# Abnormal bound states above the critical coupling

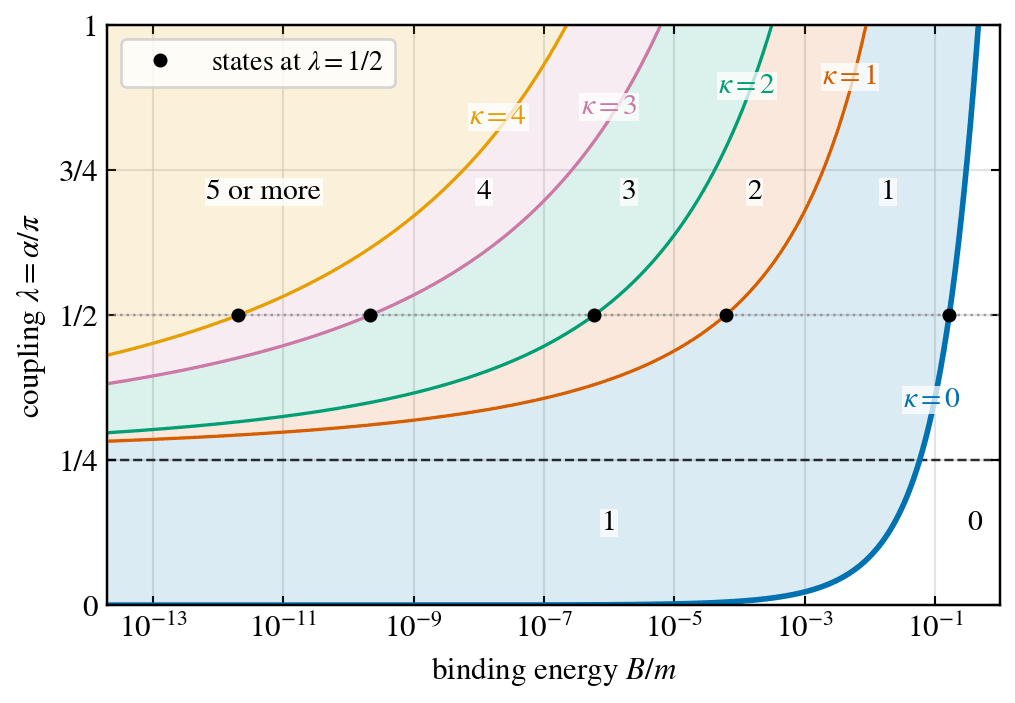

**Figure 1.** Bound states ($n=1$) of two scalars of mass $m$ exchanging a massless scalar, from the ladder Bethe–Salpeter equation. Each curve gives the coupling at which the state with $\kappa$ relative-energy nodes has binding energy $B$; the static potential is $-\alpha/r$. Region numbers count states bound more deeply than $B$. Dashed line: abnormal threshold.

A horizontal cut through Fig. 1 is a spectrum. Below the dashed line it meets only the normal state, $\kappa=0$. Any cut above it also meets infinitely many abnormal states, $\kappa\geq1$, most of them beyond the left edge. This tower belongs to the ladder equation; at such couplings the omitted diagrams are not parametrically small.

The dots show how the tower accumulates: the horizontal step from $\kappa=1$ to $3$ recurs from $\kappa=2$ to $4$. At weak binding the amplitude oscillates in the logarithm of relative energy with wavenumber $\nu$, where $\nu^2$ is the excess of $\lambda$ over threshold. Each same-parity step therefore divides $B$ by $e^{2\pi/\nu}$, and a step of $D$ decades gives $\nu=2\pi/(D\ln10)$. With $D$ read from the dots, $\lambda-\nu^2$ recovers the height of the dashed line. The tighter crossings at $\lambda=3/4$ return the same threshold within reading accuracy.